# Curvature correction to a diffusion-limited modified layer

A reagent diffuses through a layer it has already made and converts fresh solid at the inner interface. On a flat surface the layer has thickness $\delta_0$ after time $t$. How thick is it on a gently curved surface after the same time? Each **Predict** is a place to stop and commit to an answer before reading on.

## Premises and conventions

- The reagent has a constant diffusivity $D$ in the layer and reacts only at the inner interface.
- Diffusion is quasi-steady: the reagent stored in the layer, and its transport by any motion of the layer, are neglected.
- The concentration is $c_0$ at the outer surface. The inner reaction is fast, so the concentration there is zero.
- Converting unit volume of the solid takes $n$ reagent molecules. There is no layer at $t=0$.
- Stress changes none of $D$, $c_0$ and $n$, and does not slow the reaction.
- At first, the layer fills just the volume of the solid it replaces. The outer surface then stays where it was. This premise is relaxed later for the silicon wire.
- $K=k_1+k_2$ is the sum of the principal curvatures of the original surface, positive for a convex solid. Both $|k_1|\delta$ and $|k_2|\delta$ are small, and terms of second order in them are dropped. The curvatures vary so slowly along the surface that transport follows the normals.

## Step 1: the flat reference

The concentration falls linearly from $c_0$ to zero, so the flux is $Dc_0/\delta_0$. Each unit of depth converted takes $n$ molecules per unit area:

$$n\frac{d\delta_0}{dt}=\frac{Dc_0}{\delta_0},\qquad \delta_0^2=\frac{2Dc_0t}{n}.$$

## Step 2: the flux through a curved layer

**Predict.** On a convex solid, does the inner interface receive more or less flux per unit area than under a flat layer of equal thickness?

Follow a narrow tube of normals outward from the interface, with $z$ the distance from it. The cross-section of the tube grows by the factor

$$(1+k_1z)(1+k_2z)=1+Kz+k_1k_2z^2\simeq 1+Kz .$$

The curvatures here belong to the interface, at depth $\delta$ below the original surface. There each $k_i$ becomes $k_i/(1-k_i\delta)=k_i+k_i^2\delta+\dots$, so using the original $K$ alters the result only at second order.

Let $j$ be the inward flux per unit area at the interface. In the quasi-steady state the same number of molecules per unit time crosses every section of the tube:

$$D\frac{dc}{dz}(1+Kz)=j .$$

Divide by $1+Kz$, expand, and integrate from $c=0$ at $z=0$ to $c=c_0$ at $z=\delta$:

$$c_0=\frac{j}{D}\int_0^\delta(1-Kz)\,dz=\frac{j}{D}\left(\delta-\frac{K\delta^2}{2}\right).$$

Hence

$$j=\frac{Dc_0}{\delta}\left(1+\frac{K\delta}{2}\right).$$

The answer is more: for $K>0$ the tube narrows inward and concentrates the flux.

## Step 3: growth in time

**Predict.** The flux is raised by the fraction $K\delta/2$. Is the final thickness raised by the fraction $K\delta_0/2$ too?

With the outer surface fixed, the interface advances at the rate $d\delta/dt$, and $n\,d\delta/dt=j$. Using the relation between $c_0$ and $j$,

$$\left(\delta-\frac{K\delta^2}{2}\right)d\delta=\frac{Dc_0}{n}\,dt .$$

Integrate from zero thickness at $t=0$, and use Step 1 on the right:

$$\frac{\delta^2}{2}-\frac{K\delta^3}{6}=\frac{Dc_0t}{n}=\frac{\delta_0^2}{2},
\qquad\text{so}\qquad
\delta^2\left(1-\frac{K\delta}{3}\right)=\delta_0^2 .$$

The integration over the growth history has turned the coefficient $1/2$ into $1/3$. One more step remains, because this relation contains the square of $\delta$.

## Step 4: solve for the thickness

Try $\delta=\delta_0(1+a\,\delta_0K)$ with an unknown number $a$. To first order,

$$\delta_0^2\left(1+2a\,\delta_0K-\frac{\delta_0K}{3}\right)=\delta_0^2 ,$$

which requires $a=1/6$. Therefore

$$\boxed{\;\delta=\delta_0\left(1+\frac{\delta_0K}{6}\right)\;}$$

The answer to the last question is no: the fractional gain in thickness is one third of $K\delta_0/2$. A convex solid carries a thicker layer than a flat one, and a concave solid, with $K<0$, a thinner one.

## Step 5: test it on a sphere

**Predict.** What is $K$ for a sphere of radius $R$, and what correction follows?

Both principal curvatures are $1/R$, so $K=2/R$ and the predicted correction is $\delta_0/(3R)$. Now solve the sphere directly. With the interface at $r=R-\delta$, conservation of the total flow gives

$$c_0=\frac{j}{D}\int_r^R\frac{r^2}{r'^2}\,dr'=\frac{j}{D}\,\frac{r\delta}{R}
=\frac{j}{D}\left(\delta-\frac{\delta^2}{R}\right).$$

This is the relation of Step 2 with $K=2/R$, and Steps 3 and 4 then give the predicted correction.

## Step 6: let the oxide on a silicon wire swell

For oxidation of a cylindrical silicon wire, let unit volume of consumed silicon become a volume $v$ of oxide. The wire stays circular and does not lengthen, so the added volume pushes the oxide radially outward. The original radius is $R$, and $K=1/R$.

**Predict.** Which earlier step must change: the flux relation or the growth law?

The flux relation of Step 2 depends on the present layer thickness, so it keeps its form. The growth law changes, because the consumed depth $s$ is no longer equal to $\delta$.

Per unit area of the interface, the oxide volume is $\delta+K\delta^2/2$ and the volume of consumed silicon is $s+Ks^2/2$, both to first order in $K$. Therefore

$$v\left(s+\frac{Ks^2}{2}\right)=\delta+\frac{K\delta^2}{2}.$$

Insert $s\simeq\delta/v$ in the small term and solve:

$$s=\frac{\delta}{v}+\frac{K(v-1)\delta^2}{2v^2},\qquad
\frac{ds}{d\delta}=\frac1v\left[1+\frac{K(v-1)\delta}{v}\right].$$

The interface consumes silicon at the rate $n\,ds/dt=j$. Combining this with the flux relation gives

$$\left(\delta-\frac{K\delta^2}{2}\right)\left[1+\frac{K(v-1)\delta}{v}\right]d\delta=\frac{vDc_0}{n}\,dt .$$

For a flat surface $K=0$, and the reference becomes $\delta_0^2=2vDc_0t/n$. For the wire, integration to first order yields

$$\frac{\delta^2}{2}+\frac{(v-2)K\delta^3}{6v}=\frac{\delta_0^2}{2},$$

and the substitution of Step 4 gives

$$\delta=\delta_0\left[1+\frac{2-v}{6v}\,\delta_0K\right].$$

At $v=1$ this is the boxed result. At $v=2$ the first-order correction vanishes, and for $v>2$ it changes sign: swelling makes the same oxide volume spread over a larger circumference, and this outweighs the gain in flux.

## Numerical illustration: a model silicon nanowire

Take a wire of original radius 50 nm, oxidised for a time that gives a planar oxide of 5 nm under the same conditions. The volume ratio is an assumed parameter, $v=$ 2.2. The expansion parameter is $\delta_0K=$ 0.10.

**Predict.** Will the oxide on this wire be thicker or thinner than the planar oxide?

| Case | Oxide thickness (nm) |
|---|---|
| Planar reference | 5 |
| Wire, no volume change ($v=1$) | 5.083 |
| Wire, assumed swelling | 4.992 |

Without volume change the layer is 1.7 percent thicker than the planar one. With the assumed swelling it is 0.15 percent thinner.

To check the swollen case without expanding in curvature, use the cylindrical flux $j=Dc_0/[r\ln(b/r)]$. Here $r$ is the interface radius and $b$ the outer radius, with $b^2=r^2+v(R^2-r^2)$ by volume balance. Integrating $-n\,dr/dt=j$ gives

$$\int_r^R r'\ln\frac{b(r')}{r'}\,dr'=\frac{Dc_0t}{n}=\frac{\delta_0^2}{2v}.$$

Solving for $r$ and taking $\delta=b-r$ gives 4.995 nm. This agrees with the first-order thickness to within one part in a thousand and confirms that the model's swollen layer is thinner than the planar one.

Step 6 is illustrated by plotting the oxide thickness on the wire against the volume ratio $v$, with the original radius held at 50 nm and the planar oxide at 5 nm. Both the first-order result and the solution without expansion fall as $v$ grows. The first-order curve crosses the planar thickness at $v=2$, and the unexpanded one crosses it at a slightly larger $v$.

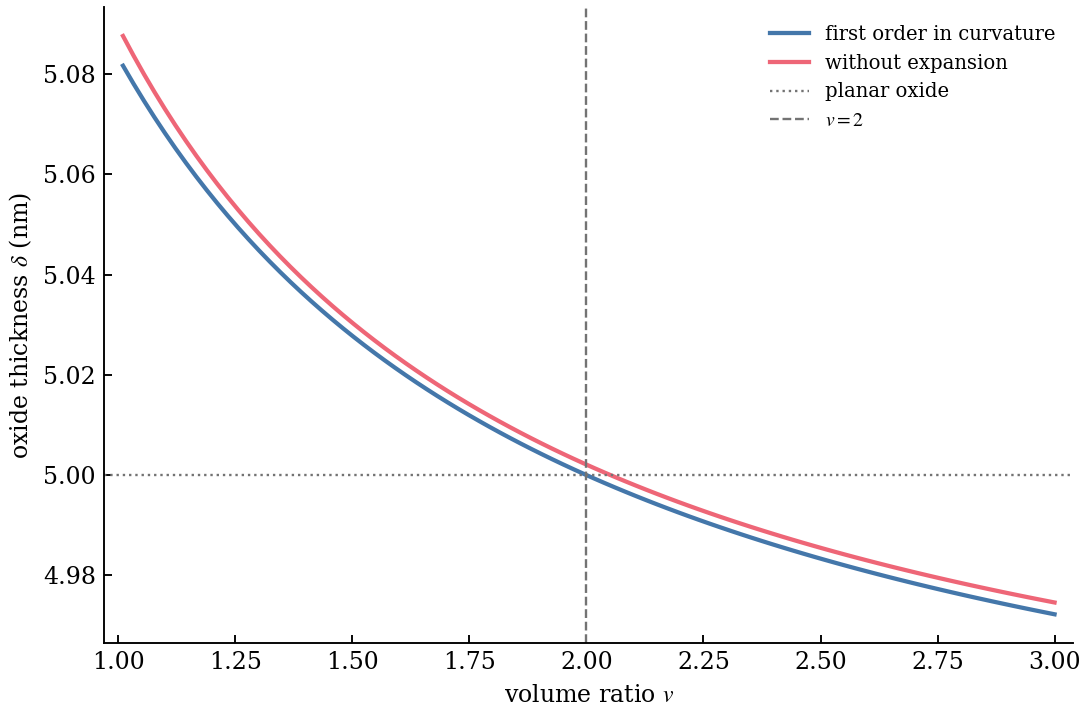

